APPENDIX: BRANDT–KITAGAWA EFFECTIVE CHARGE OF A BORON ION IN SILICON

Conventions

The ion has nuclear charge number Z₁ and carries N bound electrons. Its degree of ionization is q = 1 − N/Z₁, so its net charge number is qZ₁. The symbol e² stands for the squared elementary charge divided by 4πε₀, m is the electron mass, a₀ the Bohr radius and v₀ = e²/ħ the Bohr speed. The stopping force S is the electronic energy loss per unit path, counted positive. The effective charge fraction ζ is defined at fixed speed by

S(ion) = (Z₁ζ)² S₁, (1)

where S₁ is the stopping force on a point charge of number 1.

PROBLEM

A ¹¹B ion with Z₁ = 5, mass M = 11.009 amu and kinetic energy E = 1 MeV moves through silicon. The valence electrons of the target are modelled as a uniform electron gas at zero temperature with an assumed one-electron radius r_s = 2.0, in units of a₀. The mean ionization is modelled by the assumed stripping law

q = 1 − exp[−v/(v₀ Z₁^(2/3))]. (2)

The bound electrons have the spherical density

ρ(r) = N exp(−r/Λ)/(4πΛ²r). (3)

(a) Find the speed, the ionization q and the mean number N of bound electrons.
(b) Derive the screening length Λ from an energy minimum and evaluate it.
(c) Derive the charge that the ion presents at wavenumber k, and evaluate it at k = 2k_F, where k_F is the Fermi wavenumber.
(d) Derive the effective charge fraction ζ ≈ q + ½(1 − q) ln[1 + (2k_FΛ)²] and evaluate it.
(e) Compare the result with direct averages for a slow and for a fast ion.
(f) Compare the energy loss with that of a point charge qZ₁ at the same speed.

SOLUTION

(a) Speed and charge state

The nonrelativistic kinetic energy gives

v = √(2E/M) = √(2 × 1 MeV / 11.009 amu) = 4.19 × 10⁶ m/s.

With v₀ = 2.19 × 10⁶ m/s this is v/v₀ = 1.91. The exponent in (2) is v/(v₀ Z₁^(2/3)) = 0.654, and therefore

q = 0.480, N = Z₁(1 − q) = 2.60.

N is a mean over charge states and need not be a whole number. The net charge number is qZ₁ = 2.40.

(b) Screening length

In this part lengths are in units of a₀ and energies in units of e²/a₀. The energy of the bound electrons has three terms, each evaluated with the density (3).

The attraction by the nucleus is

−Z₁ ∫ρ/r d³r = −Z₁N/Λ.

For the mutual repulsion, the electron cloud has the potential φ(r) = N[1 − exp(−r/Λ)]/r, which satisfies Poisson's equation with the density (3). Hence

½∫ρφ d³r = (N²/2Λ²) ∫₀^∞ exp(−r/Λ)[1 − exp(−r/Λ)] dr = N²/(4Λ).

The kinetic energy is taken in the Thomas–Fermi approximation:

(3/10)(3π²)^(2/3) ∫ρ^(5/3) d³r = aN^(5/3)/Λ²,

a = (3/10)(3π/4)^(2/3)(3/5)^(4/3) Γ(4/3) = 0.240.

The factor Γ(4/3) comes from the radial integral of r^(1/3) exp(−5r/3Λ).

The model multiplies the repulsion by an adjustable factor λ. With g = λ/4 the total energy is

E_b(Λ) = aN^(5/3)/Λ² − (Z₁N − gN²)/Λ.

Setting dE_b/dΛ = 0 yields

Λ = 2aN^(2/3)/(Z₁ − gN),

and the energy at this minimum is

E_min = −N^(1/3)(Z₁ − gN)²/(4a).

The factor g is fixed by requiring that E_min be stationary with respect to N for the neutral atom, which means zero chemical potential at N = Z₁. The logarithmic derivative gives

1/(3N) = 2g/(Z₁ − gN), hence Z₁ − gN = 6gN.

At N = Z₁ this becomes g = 1/7, or λ = 4/7. Restoring the unit of length,

Λ = 2a a₀ N^(2/3)/(Z₁ − N/7), with 2a = 0.480. (4)

For the boron ion N^(2/3) = 1.89 and Z₁ − N/7 = 4.63, so that

Λ = 0.196 a₀ = 10.4 pm.

(c) Charge presented at wavenumber k

The Fourier transform of a spherical density contains the factor sin(kr)/(kr). For the density (3),

∫ρ(r) [sin(kr)/(kr)] d³r = (N/(Λ²k)) ∫₀^∞ exp(−r/Λ) sin(kr) dr = N/(1 + k²Λ²).

Subtracting this from the nuclear charge number gives the ion's form factor,

Z(k) = Z₁ − N/(1 + k²Λ²) = Z₁ (q + k²Λ²)/(1 + k²Λ²). (5)

Its limits are Z(0) = qZ₁ and Z(∞) = Z₁: long waves see the net charge, short waves see the nucleus.

The Fermi wavenumber of the model gas is

k_F = (9π/4)^(1/3)/(r_s a₀) = 18.1 nm⁻¹.

The dimensionless size parameter of the ion is therefore

X = (2k_FΛ)² = (2 × 18.1 nm⁻¹ × 0.0104 nm)² = 0.142.

At k = 2k_F the presented charge number is Z₁(q + X)/(1 + X) = 2.72, which lies above the net value 2.40 and below 5.

(d) Effective charge fraction

For a rigid charge distribution moving at constant velocity through an isotropic medium, linear response theory gives

S = (2e²/(πv²)) ∫₀^∞ (dk/k) Z(k)² ∫₀^(kv) ω Im[−1/ε(k,ω)] dω. (6)

Replacing Z(k) by 1 gives S₁. By definition (1), ζ² is thus the average of [Z(k)/Z₁]² over k, with a weight set by the target and the speed.

The Brandt–Kitagawa fraction uses the weight of a slow ion. For ω → 0 and k < 2k_F, the Lindhard function of the electron gas has the imaginary part

Im ε = 2m²e²ω/(ħ³k³),

and to this order in ω there is no contribution from k > 2k_F. The real part is taken in the static Thomas–Fermi form 1 + k_TF²/k², with k_TF² = 4k_F/(πa₀). To lowest order in ω, Im(−1/ε) is Im ε divided by the square of this real part. The frequency integral of ω Im ε is then

∫₀^(kv) ω Im ε dω = 2m²e²v³/(3ħ³),

which does not depend on k. The stopping force becomes

S = (4m²e⁴v/(3πħ³)) ∫₀^(2k_F) Z(k)² k³ dk/(k² + k_TF²)². (7)

Let p = k/(2k_F) and s = k_TF²/(4k_F²) = 1/(πk_F a₀). The variable p runs from 0 to 1 with the weight

w(p) = p³/(p² + s)²,

and k²Λ² = Xp². Denoting the average with this weight by ⟨ ⟩,

ζ² = ⟨[(q + Xp²)/(1 + Xp²)]²⟩. (8)

For X small compared with 1 and with q, the ratio in the bracket is q + (1 − q)Xp² to first order in X. Squaring, averaging and taking the root to the same order gives

ζ = q + (1 − q)CX, C = ⟨p²⟩. (9)

The two integrals in C follow from the substitution u = p²:

∫₀¹ p³ dp/(p² + s)² = ½[ln(1 + 1/s) − 1/(1 + s)],

∫₀¹ p⁵ dp/(p² + s)² = ½[1 − 2s ln(1 + 1/s) + s/(1 + s)].

Their quotient is

C = [1 − 2s ln(1 + 1/s) + s/(1 + s)] / [ln(1 + 1/s) − 1/(1 + s)]. (10)

Here s = 0.332 and C = 0.512. For assumed radii r_s = 1.5 and r_s = 2.5 the same formula gives C = 0.488 and C = 0.529. All three values round to ½ at one decimal, and C is replaced by ½.

Finally X is replaced by ln(1 + X), which has the same first-order term. The result is the Brandt–Kitagawa form,

ζ ≈ q + ½(1 − q) ln[1 + (2k_FΛ)²]. (11)

For the present ion ln(1 + X) = 0.132, and

ζ ≈ 0.480 + ½ × 0.520 × 0.132 = 0.515.

The effective charge number is Z₁ζ = 2.57.

Two limits check the form. A bare nucleus has N = 0 and q = 1, which gives ζ = 1. An ion of vanishing size has X = 0, which gives ζ = q.

Equation (11) also has an upper limit of use. The ratio in (8) lies between q and 1, so its averaged value cannot exceed 1. The right-hand side of (11) exceeds 1 for every q < 1 once ½ ln(1 + X) > 1, that is, for X > exp(2) − 1 = 6.39. The boron ion, with X = 0.142, lies below this bound.

(e) Direct averages

Slow-ion weight. Numerical integration of (8), without the expansion in X and without the rounding of C, gives

ζ(slow weight) = 0.5151, against 0.5147 from (11).

The two agree to better than one percent. The same comparison can be made for whole numbers of bound electrons, with Λ from (4) in each case:

N = 1: q = 0.800, X = 0.0360, ζ from (11) = 0.8035, from (8) = 0.8036
N = 2: q = 0.600, X = 0.0963, ζ from (11) = 0.6184, from (8) = 0.6186
N = 3: q = 0.400, X = 0.176, ζ from (11) = 0.4486, from (8) = 0.4491
N = 4: q = 0.200, X = 0.275, ζ from (11) = 0.2971, from (8) = 0.2992

In each row the two values differ by less than one percent. The excess ζ − q grows with N, because 1 − q = N/Z₁ and Λ both grow with N.

Fast-ion weight. The Fermi speed of the model gas is v_F = ħk_F/m = 2.10 × 10⁶ m/s, so v/v_F = 1.99. The ion is faster than the Fermi speed, whereas the weight in (7) was derived for a slow ion. Using (11) here therefore rests on the premise that the speed enters ζ through q and Λ alone. A second weight tests this premise.

Let the loss spectrum at each k be a single line, placed at the larger of the plasma frequency ω_p and the recoil frequency ħk²/(2m). The f-sum rule fixes its strength:

∫₀^∞ ω Im(−1/ε) dω = πω_p²/2.

The line contributes to (6) when it lies below kv. This requires both ω_p < kv and ħk²/(2m) < kv, hence k₁ < k < k₂ with

k₁ = ω_p/v, k₂ = 2mv/ħ.

The electron density n_e = 3/(4πr_s³a₀³) = 2.01 × 10²³ cm⁻³ and ω_p² = 4πn_e e²/m give ω_p = 2.53 × 10¹⁶ s⁻¹. The limits are k₁ = 6.05 nm⁻¹ and k₂ = 72.3 nm⁻¹.

Inside these limits the frequency integral is constant, so the weight is 1/k. With u = k²Λ² and dk/k = du/(2u), the partial fractions

(q + u)²/[u(1 + u)²] = q²/u + (1 − q²)/(1 + u) − (1 − q)²/(1 + u)²

integrate to

ζ² = q² + {(1 − q²) ln[(1 + u₂)/(1 + u₁)] − (1 − q)²[1/(1 + u₁) − 1/(1 + u₂)]}/ln(u₂/u₁), (12)

where u₁ = k₁²Λ² = 0.00394 and u₂ = k₂²Λ² = 0.563. The result is

ζ(fast weight) = 0.5291.

This is 2.8 percent above the value from (11). Within this model, the change from the slow-ion to the fast-ion weight alters the effective charge by less than five percent.

Equation (11) is compared with the fast-ion average (12) and with the ionization q as the energy of the boron ion varies, with the stripping law (2) and r_s = 2.0 held fixed. Both curves of ζ lie above q, and their distance from it shrinks as the energy rises. They stay close to each other and cross at an energy below the marked 1 MeV.

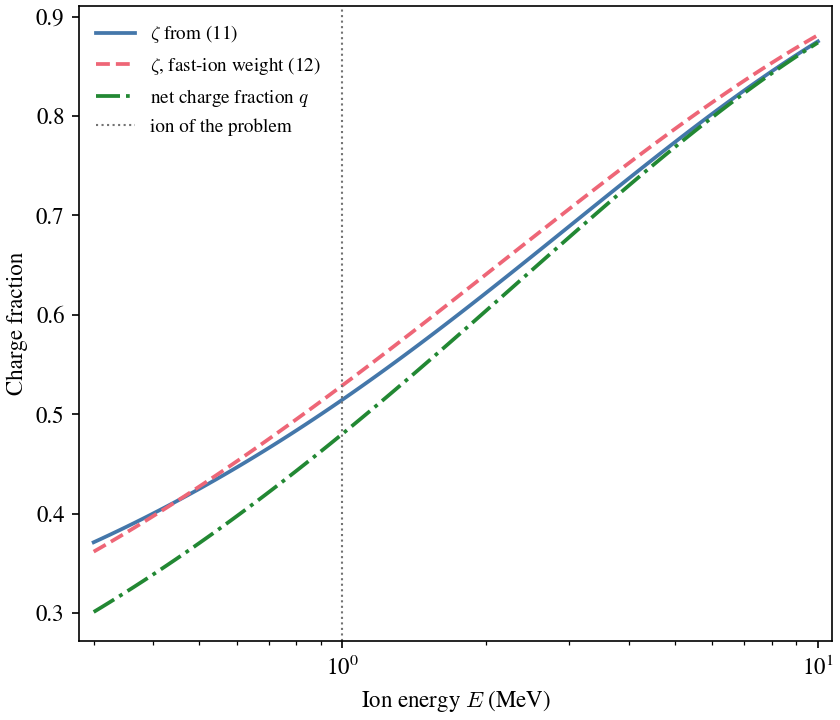

(f) Energy loss compared with a point charge

At equal speed a point charge of number qZ₁ has the stopping force (qZ₁)²S₁. Definition (1) then gives the ratio

S(ion)/S(point charge qZ₁) = (ζ/q)² = (0.515/0.480)² = 1.15.

The finite size of the electron cloud thus raises the electronic energy loss by 15 percent, because waves of finite k see part of the nuclear charge inside the cloud. Relative to a bare boron nucleus the stopping force is reduced to the fraction ζ² = 0.265.

RESULT

For the assumed stripping law and electron-gas radius, the 1 MeV boron ion carries N = 2.60 bound electrons on average, with the screening length Λ = 10.4 pm. Its effective charge fraction from the Brandt–Kitagawa form is ζ = 0.515, which corresponds to an effective charge number of 2.57 and a net charge number of 2.40.